\section*{Which cumulative fraction belongs to the $i$-th breakdown time?}

\textbf{Question.} Suppose 20 SiO$_2$ capacitors on one wafer are held at the same constant voltage and temperature until each has broken down, and the breakdown times are sorted. I want to plot the cumulative failure probability $F$ against time, but $F$ is what I am trying to find. Which value of $F$ do I put opposite the $i$-th time? The obvious choice $i/n$ gives the last capacitor $F=1$, and there the Weibull ordinate $\ln[-\ln(1-F)]$ is infinite. Is there a choice that does not assume a lifetime law first, and how uncertain is it?

\bigskip
\textbf{Answer.} Plot the $i$-th of $n$ times at $i/(n+1)$. This is the mean of the true $F$ at the $i$-th failure, for every continuous lifetime law. The six problems below derive it, together with its scatter, and then treat your capacitors.

\textbf{Premises and notation.} The lifetimes $T_1,\dots,T_n$ are independent and share one continuous distribution function $F(t)=\Pr(T\le t)$, with $F(t)=0$ for $t<0$ and $F(t)\to1$ as $t\to\infty$. Sorted, they are $T_{(1)}\le T_{(2)}\le\dots\le T_{(n)}$. For your test, $F$ describes capacitors of this wafer under this stress, and independence from capacitor to capacitor is an assumption.

\subsection*{Problem 1: remove the lifetime law}

Show that $U=F(T)$ is uniformly distributed between 0 and 1, even if $F$ has flat stretches.

\textbf{Solution.} Fix $u$ with $0<u<1$. The times with $F(t)\le u$ include all negative ones, and they are bounded above because $F\to1$. Since $F$ is continuous, this set has a largest member; call it $t_u$. There $F(t_u)=u$, for if $F(t_u)$ were smaller than $u$, continuity would admit a slightly later time to the set. Since $F$ never decreases,
\begin{equation}
F(t)\le u \quad\Longleftrightarrow\quad t\le t_u .
\label{eq:equiv}
\end{equation}
Therefore
\begin{equation}
\Pr(U\le u)=\Pr(T\le t_u)=F(t_u)=u ,
\end{equation}
which is the uniform law. The shape of $F$ has dropped out.

\subsection*{Problem 2: count failures instead of sorting them}

Let $U_{(i)}=F(T_{(i)})$. Find $G_i(u)=\Pr(U_{(i)}\le u)$.

\textbf{Solution.} Because $F$ never decreases, it keeps the order of the times. So $U_{(i)}$ is the $i$-th smallest of the $n$ independent uniform values $F(T_1),\dots,F(T_n)$.

The $i$-th smallest value is at most $u$ exactly when at least $i$ of the $n$ values are at most $u$. Each value meets that condition with probability $u$, independently of the others, so their number is binomial:
\begin{equation}
G_i(u)=\sum_{k=i}^{n}\binom{n}{k}u^k(1-u)^{n-k}.
\label{eq:cdf}
\end{equation}

\subsection*{Problem 3: find the density}

Differentiate \eqref{eq:cdf} and identify the law of $U_{(i)}$.

\textbf{Solution.} Define
\begin{equation}
b_k(u)=\binom{n-1}{k}u^k(1-u)^{n-1-k}\quad(0\le k\le n-1),\qquad b_n(u)=0 .
\end{equation}
The identities $k\binom nk=n\binom{n-1}{k-1}$ and $(n-k)\binom nk=n\binom{n-1}{k}$ turn the derivative of one term into a difference:
\begin{equation}
\frac{d}{du}\left[\binom nk u^k(1-u)^{n-k}\right]=n\,[\,b_{k-1}(u)-b_k(u)\,],\qquad k\ge1 .
\end{equation}
In the sum from $k=i$ to $n$, neighbouring terms cancel and $n\,b_{i-1}$ remains:
\begin{equation}
g_i(u)=\frac{dG_i}{du}=\frac{n!}{(i-1)!\,(n-i)!}\,u^{i-1}(1-u)^{n-i}.
\label{eq:beta}
\end{equation}
With the convention that a Beta$(a,b)$ density is proportional to $u^{a-1}(1-u)^{b-1}$, this is the Beta$(i,\,n+1-i)$ law.

\subsection*{Problem 4: mean, variance and rival positions}

(a) Find the mean and variance of $U_{(i)}$. (b) By how much do the positions $i/n$ and $(i-\frac12)/n$ differ from the mean?

\textbf{Solution.} (a) The density \eqref{eq:beta} integrates to 1, so
\begin{equation}
\int_0^1u^{i-1}(1-u)^{n-i}\,du=\frac{(i-1)!\,(n-i)!}{n!}.
\end{equation}
This holds for all whole numbers $1\le i\le n$. Replacing $i$ by $i+r$ and $n$ by $n+r$ leaves $n-i$ unchanged and supplies the integral needed for the $r$-th moment:
\begin{equation}
\mathrm{E}\,[U_{(i)}^{\,r}]=\frac{n!}{(i-1)!}\,\frac{(i+r-1)!}{(n+r)!}.
\end{equation}
For $r=1$ and $r=2$ this gives
\begin{equation}
\mathrm{E}\,[U_{(i)}]=\frac{i}{n+1},\qquad
\mathrm{E}\,[U_{(i)}^{\,2}]=\frac{i(i+1)}{(n+1)(n+2)} .
\label{eq:mean}
\end{equation}
Subtracting the squared mean,
\begin{equation}
\mathrm{Var}\,[U_{(i)}]=\frac{i}{n+1}\left[\frac{i+1}{n+2}-\frac{i}{n+1}\right]
=\frac{i\,(n+1-i)}{(n+1)^2(n+2)} ,
\label{eq:var}
\end{equation}
because $(i+1)(n+1)-i(n+2)=n+1-i$.

(b) The differences are
\begin{equation}
\frac in-\frac{i}{n+1}=\frac{i}{n(n+1)},\qquad
\frac{i-\frac12}{n}-\frac{i}{n+1}=\frac{i-\frac12(n+1)}{n(n+1)} .
\end{equation}
The position $i/n$ lies above the mean at every rank, and most at the last one. The position $(i-\frac12)/n$ lies below the mean in the early half of the failures and above it in the late half.

\subsection*{Problem 5: what the position predicts}

(a) One more device with the same $F$ is tested independently. What is the probability that it fails no later than $T_{(i)}$? (b) Let $t_q$ be the largest time with $F(t)\le q$, as in Problem 1. With what probability do two sorted failure times bracket it, $T_{(i)}\le t_q<T_{(j)}$ with $i<j$?

\textbf{Solution.} (a) Once the first $n$ times are known, the new device fails by $T_{(i)}$ with probability $F(T_{(i)})$. Averaging over the first $n$ times gives
\begin{equation}
\Pr(T_{\mathrm{new}}\le T_{(i)})=\mathrm{E}\,[F(T_{(i)})]=\frac{i}{n+1}.
\end{equation}
Symmetry confirms this without an integral. A continuous $F$ makes ties have probability zero, so the new device is equally likely to take any of the $n+1$ ranks in the enlarged sample. It fails before $T_{(i)}$ when its rank is one of the first $i$.

(b) By \eqref{eq:equiv}, $T_{(i)}\le t_q$ means the same as $U_{(i)}\le q$. The event $T_{(j)}\le t_q$ is contained in $T_{(i)}\le t_q$, so the probabilities subtract:
\begin{equation}
\Pr(T_{(i)}\le t_q<T_{(j)})=G_i(q)-G_j(q)=\sum_{k=i}^{j-1}\binom nk q^k(1-q)^{n-k}.
\label{eq:bracket}
\end{equation}
This probability also needs no lifetime law.

\subsection*{Problem 6: the 20 SiO$_2$ capacitors}

Take $n=20$ and the made-up readings in the table, where the ranks refer to the complete sorted sample. (a) Find the plotting positions and their standard deviations. (b) Estimate the time by which a fraction $q=0.1$ of such capacitors has failed, and bracket it with the first and fifth readings. (c) Does the mean survive the change to a Weibull ordinate? Check the first failure.

\textbf{Solution.} (a) Equations \eqref{eq:mean} and \eqref{eq:var} give the last two columns:

\begin{center}
\begin{tabular}{cccc}
\hline
Rank $i$ & Time (s) & Position $i/(n+1)$ & Standard deviation of $F(T_{(i)})$\\
\hline
1 & 71 & 0.0476 & 0.0454\\
2 & 138 & 0.0952 & 0.0626\\
3 & 166 & 0.143 & 0.0746\\
4 & 221 & 0.190 & 0.0837\\
5 & 247 & 0.238 & 0.0908\\
10 & 462 & 0.476 & 0.106\\
20 & 1190 & 0.952 & 0.0454\\
\hline
\end{tabular}
\end{center}

The times play no part in these two columns; rank and sample size fix them. The last capacitor now has a position below 1 and a finite Weibull ordinate. For the first failure the standard deviation is 0.953 times the mean, so a single early point fixes $F$ poorly.

The true $F$ at a failure scatters widely about its plotting position, and more widely at the tenth failure than at the second. The curves are the density \eqref{eq:beta} for ranks 2, 5 and 10 with $n=20$, and the vertical lines mark the positions $i/(n+1)$.

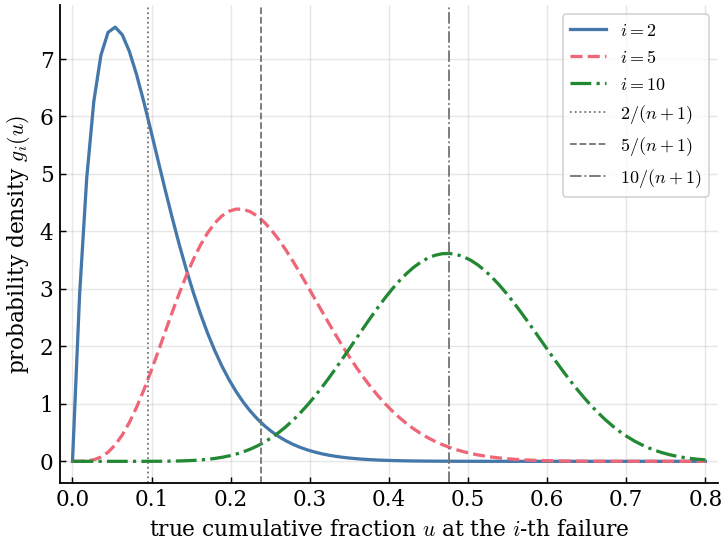

(b) The fraction 0.1 lies between the second and third positions. Linear interpolation between those two plotted points gives
\begin{equation}
\hat t_q=t_{(2)}+[(n+1)q-2]\,[t_{(3)}-t_{(2)}]=141\ \mathrm{s}.
\end{equation}
Interpolation is an added choice here, whereas the bracket needs none. With $i=1$ and $j=5$, equation \eqref{eq:bracket} gives
\begin{equation}
\Pr(T_{(1)}\le t_q<T_{(5)})=\sum_{k=1}^{4}\binom{n}{k}q^k(1-q)^{n-k}=0.835.
\end{equation}
The interval from 71 s to 247 s is thus a confidence interval for $t_q$ at level 0.835: over repeated samples of 20 capacitors, intervals built in this way contain $t_q$ with that probability.

(c) Put $X=-\ln(1-U_{(1)})$, so that the ordinate of the first failure is $\ln X$. All $n$ uniform values must exceed $1-e^{-x}$ for $X>x$, hence $\Pr(X>x)=e^{-nx}$. With $y=nx$,
\begin{equation}
\mathrm{E}\,[\ln X]=\int_0^\infty n e^{-nx}\ln x\,dx=\int_0^\infty e^{-y}(\ln y-\ln n)\,dy=-\gamma-\ln n=-3.57,
\end{equation}
where $\gamma=-\int_0^\infty e^{-y}\ln y\,dy$ is Euler's constant. The ordinate of the mean position is instead
\begin{equation}
\ln\left[-\ln\left(1-\frac1{n+1}\right)\right]=-3.02.
\end{equation}
The two differ by 0.553, so the mean does not survive the change of axis. To place the first point at its mean Weibull ordinate, one would use $F=0.0277$ in place of 0.0476.

For your plot, then, $i/(n+1)$ is the position whose value of $F$ is right on average, whatever continuous law the capacitors follow. If you fit a straight line on the Weibull ordinate, averages on that axis call for the mean ordinate instead.